# Conversion and growth rate in a stirred tungsten CVD chamber: limits and scaling

**Premises and conventions.** A chamber deposits tungsten by

$$\mathrm{WF_6 + 3\,H_2 \to W + 6\,HF}.$$

- The feed is an ideal gas with mole fraction $y$ of $\mathrm{WF_6}$ and the rest $\mathrm{H_2}$. Its volumetric flow $Q$ is stated at chamber pressure $p$ and temperature $T$. Concentrations count molecules per volume, so $C_{in}=yp/(k_BT)$.
- The gas is perfectly mixed: one $\mathrm{WF_6}$ concentration $C$ holds at every surface and in the outlet.
- Deposition is first order in $\mathrm{WF_6}$. The consumed flux is $k_sC$ on the whole deposition area $A$, with one constant $k_s$ at fixed $p$ and $T$. There is no other loss of $\mathrm{WF_6}$.
- The state is steady, and the feed is dilute, so the outlet volumetric flow is set equal to $Q$. Part 6 derives the correction.
- The film holds $N$ tungsten atoms per volume.

## Part 1. Conversion and growth rate (4 marks)

Inflow of $\mathrm{WF_6}$ equals outflow plus surface consumption:

$$QC_{in}=QC+k_sAC .$$

Division by $Q$ gives

$$C=\frac{C_{in}}{1+Da},\qquad Da=\frac{k_sA}{Q}.$$

The conversion is the consumed fraction of the feed:

$$X=1-\frac{C}{C_{in}}=\frac{Da}{1+Da}.$$

Each consumed molecule leaves one tungsten atom, so the thickness grows at the rate $k_sC/N$:

$$G=\frac{k_sC_{in}}{N(1+Da)} .$$

Since $C$ and $k_s$ are the same over $A$, so is $G$. The atom count closes: $NAG=QC_{in}X$.

## Part 2. Dimensional analysis (3 marks)

The six quantities are $G,k_s,A,Q,C_{in},N$. The balance keeps its form when the unit of counting is changed, so count serves as a dimension beside length and time. These three dimensions are independent here, which leaves $6-3=3$ groups:

$$\frac{G}{k_s},\qquad \frac{C_{in}}{N},\qquad Da=\frac{k_sA}{Q}.$$

The balance is linear in concentration, so $G$ is proportional to $C_{in}$. Hence

$$\frac{G}{k_s}=\frac{C_{in}}{N}\,f(Da).$$

Dimensions and linearity leave $f$ open; Part 1 supplies $f(Da)=1/(1+Da)$.

## Part 3. Small and large Damköhler number (5 marks)

Define two reference rates:

$$G_k=\frac{k_sC_{in}}{N},\qquad G_f=\frac{QC_{in}}{NA}.$$

$G_k$ is the growth rate at the feed concentration. $G_f$ is the rate at which all supplied tungsten enters the film. Their ratio is $G_k/G_f=Da$, and Part 1 becomes

$$\frac1G=\frac1{G_k}+\frac1{G_f}.$$

**Small $Da$, kinetic regime.** The identity

$$\frac1{1+Da}=1-Da+\frac{Da^2}{1+Da}$$

gives

$$G=G_k\,(1-Da+\dots),\qquad X=Da\,(1-Da+\dots).$$

The leading correction is the depletion of the chamber gas below $C_{in}$.

**Large $Da$, supply regime.** The identity

$$\frac{Da}{1+Da}=1-\frac1{Da}+\frac1{Da(1+Da)}$$

gives

$$G=G_f\left(1-\frac1{Da}+\dots\right),\qquad X=1-\frac1{Da}+\dots$$

The leading correction is the $\mathrm{WF_6}$ that leaves unreacted.

**Errors.** From $G_k/G=1+Da$, the kinetic asymptote overestimates $G$ by the relative amount $Da$. With its correction, $G_k(1-Da)/G=1-Da^2$, an underestimate by $Da^2$. In the supply regime the same statements hold with $1/Da$ in place of $Da$.

For a relative tolerance $\varepsilon<1$, the ranges are therefore:

| Form used for $G$ | Range |
|---|---|
| $G_k$ | $Da\le\varepsilon$ |
| $G_k(1-Da)$ | $Da\le\sqrt\varepsilon$ |
| $G_f(1-1/Da)$ | $Da\ge1/\sqrt\varepsilon$ |
| $G_f$ | $Da\ge1/\varepsilon$ |

## Part 4. Each parameter and its crossover (4 marks)

One parameter varies at a time, with the others in $G(k_s,A,Q,C_{in},N)$ fixed.

| Parameter | Small value | Large value | Crossover |
|---|---|---|---|
| $k_s$ | $G_k(1-k_sA/Q)$, rises as $k_s$ | $G_f(1-Q/(k_sA))$, plateau | $Q/A$ |
| $A$ | $G_k(1-k_sA/Q)$, plateau | $G_f(1-Q/(k_sA))$, falls as $1/A$ | $Q/k_s$ |
| $Q$ | $G_f(1-Q/(k_sA))$, rises as $Q$ | $G_k(1-k_sA/Q)$, plateau | $k_sA$ |
| $C_{in}$ | proportional to $C_{in}$ | same law while dilute | none |
| $N$ | proportional to $1/N$ | same law | none |

The crossover is the point where the asymptotes meet, $G_k=G_f$, hence $Da=1$. There $X=1/2$, and $G$ is half the common asymptotic value.

The local exponents follow by differentiation:

$$\frac{\partial\ln G}{\partial\ln k_s}=\frac1{1+Da},\qquad
\frac{\partial\ln G}{\partial\ln Q}=\frac{Da}{1+Da},\qquad
\frac{\partial\ln G}{\partial\ln A}=-\frac{Da}{1+Da}.$$

The first two add to one, as the unit of time requires. At the crossover each has magnitude $1/2$.

## Part 5. Pressure and temperature at fixed molecular feed (5 marks)

Now the total molecular feed $\Phi=Qp/(k_BT)$ and $y$ are fixed, so $Q$ and $C_{in}$ both change with $p$ and $T$. Substitution gives

$$Da=\frac{k_sAp}{\Phi k_BT},\qquad G=\frac{y\Phi}{NA}\,\frac{Da}{1+Da}.$$

**Pressure.** Take $k_s$ as independent of pressure, which includes zero order in $\mathrm{H_2}$. With

$$p^*=\frac{\Phi k_BT}{k_sA},$$

$Da=p/p^*$, and the limits are

$$G=\frac{yk_sp}{Nk_BT}\left(1-\frac p{p^*}+\dots\right)\quad(p\ll p^*),$$

$$G=\frac{y\Phi}{NA}\left(1-\frac{p^*}{p}+\dots\right)\quad(p\gg p^*).$$

**Temperature.** Take gas and surface at one temperature, with $k_s=k_0e^{-E/(k_BT)}$ and constant $k_0$. Define the apparent activation energy at fixed $p,\Phi,y$ as $E_{app}=k_BT^2\,\partial\ln G/\partial T$. Two factors enter:

$$\frac{\partial\ln G}{\partial\ln Da}=\frac1{1+Da},\qquad k_BT^2\frac{\partial\ln Da}{\partial T}=E-k_BT.$$

Their product is

$$E_{app}=\frac{E-k_BT}{1+Da}.$$

For small $Da$ this is $(E-k_BT)(1-Da+\dots)$. For large $Da$ it is $(E-k_BT)(1/Da)(1-1/Da+\dots)$.

While $k_BT<E$, $Da$ rises with $T$, so this range contains at most one crossover $T^*$. From a reference state $(T_0,Da_0)$ it obeys

$$\ln\frac{Da_0T_0}{T^*}+\frac E{k_B}\left(\frac1{T_0}-\frac1{T^*}\right)=0 .$$

## Part 6. Correction for finite dilution (4 marks)

Each reacted $\mathrm{WF_6}$ removes four gas molecules and creates six. At constant $p$ and $T$ the outlet flow is $Q(1+2yX)$, and the outlet concentration is

$$C=C_{in}\frac{1-X}{1+2yX}.$$

Consumption $QC_{in}X=k_sAC$ then gives

$$X(1+2yX)=Da(1-X).$$

Write $X_0=Da/(1+Da)$. Rearrangement yields

$$X=X_0-\frac{2yX^2}{1+Da}.$$

Replacing $X$ by $X_0$ on the right gives the leading correction:

$$X=X_0\left[1-\frac{2y\,Da}{(1+Da)^2}+\dots\right].$$

Since $X\le X_0$, the relative decrease is at most $2yDa/(1+Da)^2$. Because $(1+Da)^2\ge4Da$, it is at most $y/2$ at any $Da$. The growth rate $G=QC_{in}X/(NA)$ has the same relative correction.

The reaction consumes the fraction $3yX/(1-y)$ of the fed $\mathrm{H_2}$. Complete conversion needs $3y\le1-y$, or $y\le1/4$. A large excess of $\mathrm{H_2}$ at any conversion thus means $y\ll1/4$, and the premises contain no large-$y$ regime.

## Part 7. Numbers for the chamber (5 marks)

**Given:** $T=$ 700 K, $p=$ 100 Pa, $y=$ 0.01, $Q=$ 0.05 m³/s, $A=$ 0.1 m².

**Assumed model parameters:** $k_s=$ 0.2 m/s at this temperature, $E=$ 0.7 eV, and film atom density $N=$ 6 × 10²⁸ m⁻³. The results below belong to this model.

| Quantity | Value |
|---|---|
| $C_{in}$ | 1.03 × 10²⁰ m⁻³ |
| $Da$ | 0.400 |
| $X$ | 0.286 |
| $G_k$ | 0.345 nm/s |
| $G_f$ | 0.862 nm/s |
| $G$ | 0.246 nm/s |

The chamber lies on the kinetic side, $Da<1$. The kinetic asymptote overestimates $G$ by 40 percent; its corrected form underestimates $G$ by 16 percent.

**Crossovers, one parameter changed at a time:**

| Parameter | Value at $Da=1$ |
|---|---|
| $k_s$ | 0.500 m/s |
| $A$ | 0.250 m² |
| $Q$ | 0.0200 m³/s |
| $p$, fixed $\Phi$ and $y$ | 250 Pa |
| $T$, fixed $p$, $\Phi$ and $y$ | 767 K |

For a tolerance $\varepsilon=$ 0.01, the kinetic asymptote requires $Q\ge$ 2 m³/s, and the supply asymptote requires $Q\le$ 2.00 × 10⁻⁴ m³/s, both at fixed $C_{in}$. The given flow lies between them, so the full formula is used.

The plot below shows $G$ and its two asymptotes against $Q$, with $k_s=$ 0.2 m/s, $A=$ 0.1 m² and $C_{in}=$ 1.03 × 10²⁰ m⁻³ held fixed. The growth rate follows $G_f$ at small flow and levels off at $G_k$ at large flow. At the crossover, $Q=$ 0.0200 m³/s, it is half the common asymptotic value, and at the given flow it still lies visibly below $G_k$.

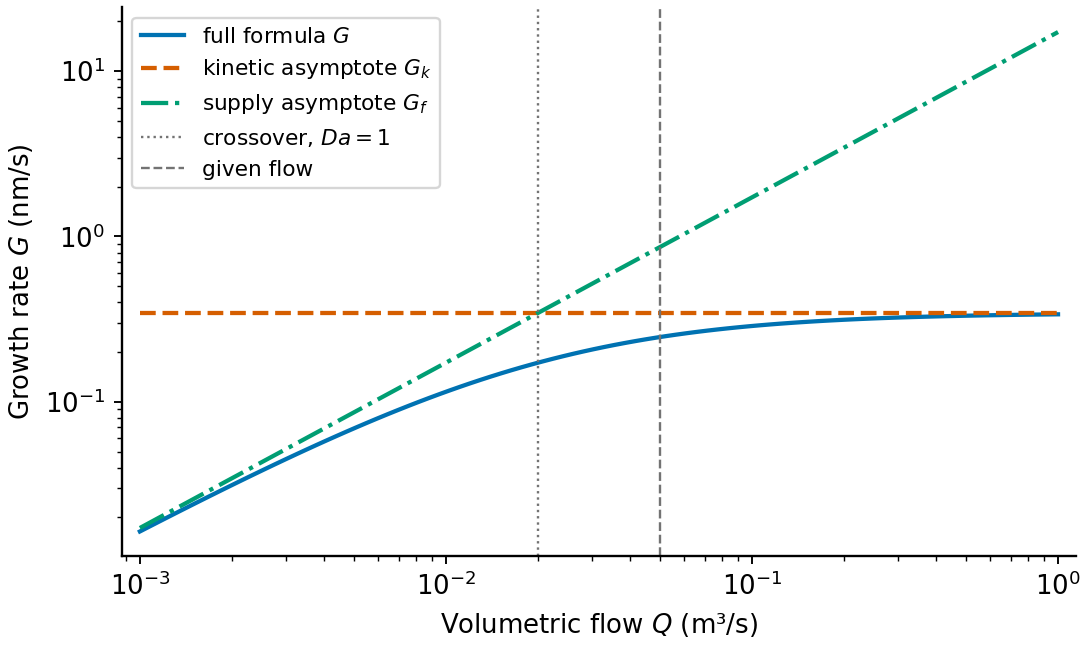

**Effect of doubling one parameter:**

| Doubled | New $X$ | New $G$ / old $G$ |
|---|---|---|
| $k_s$ | 0.444 | 1.56 |
| $A$ | 0.444 | 0.778 |
| $Q$, fixed $C_{in}$ | 0.167 | 1.17 |
| $p$, fixed $\Phi$ and $y$ | 0.444 | 1.56 |

Doubling the flow raises the growth rate but lowers the conversion. Doubling the pressure at fixed molecular feed raises both.

**Temperature sensitivity:** $E_{app}=$ 0.457 eV, below the assumed $E$ because of depletion and the thermal expansion of the feed.

**Dilution check:** the equation of Part 6 gives $X=$ 0.2846, against $X_0=$ 0.2857 without expansion. The relative decrease is 0.405 percent, within the bound $y/2$. The fraction of fed $\mathrm{H_2}$ consumed, evaluated with $X_0$, is 0.866 percent.

**Final result for dilute feed:**

$$X=\frac{Da}{1+Da},\qquad G=\frac{k_sC_{in}}{N(1+Da)},\qquad Da=\frac{k_sA}{Q}.$$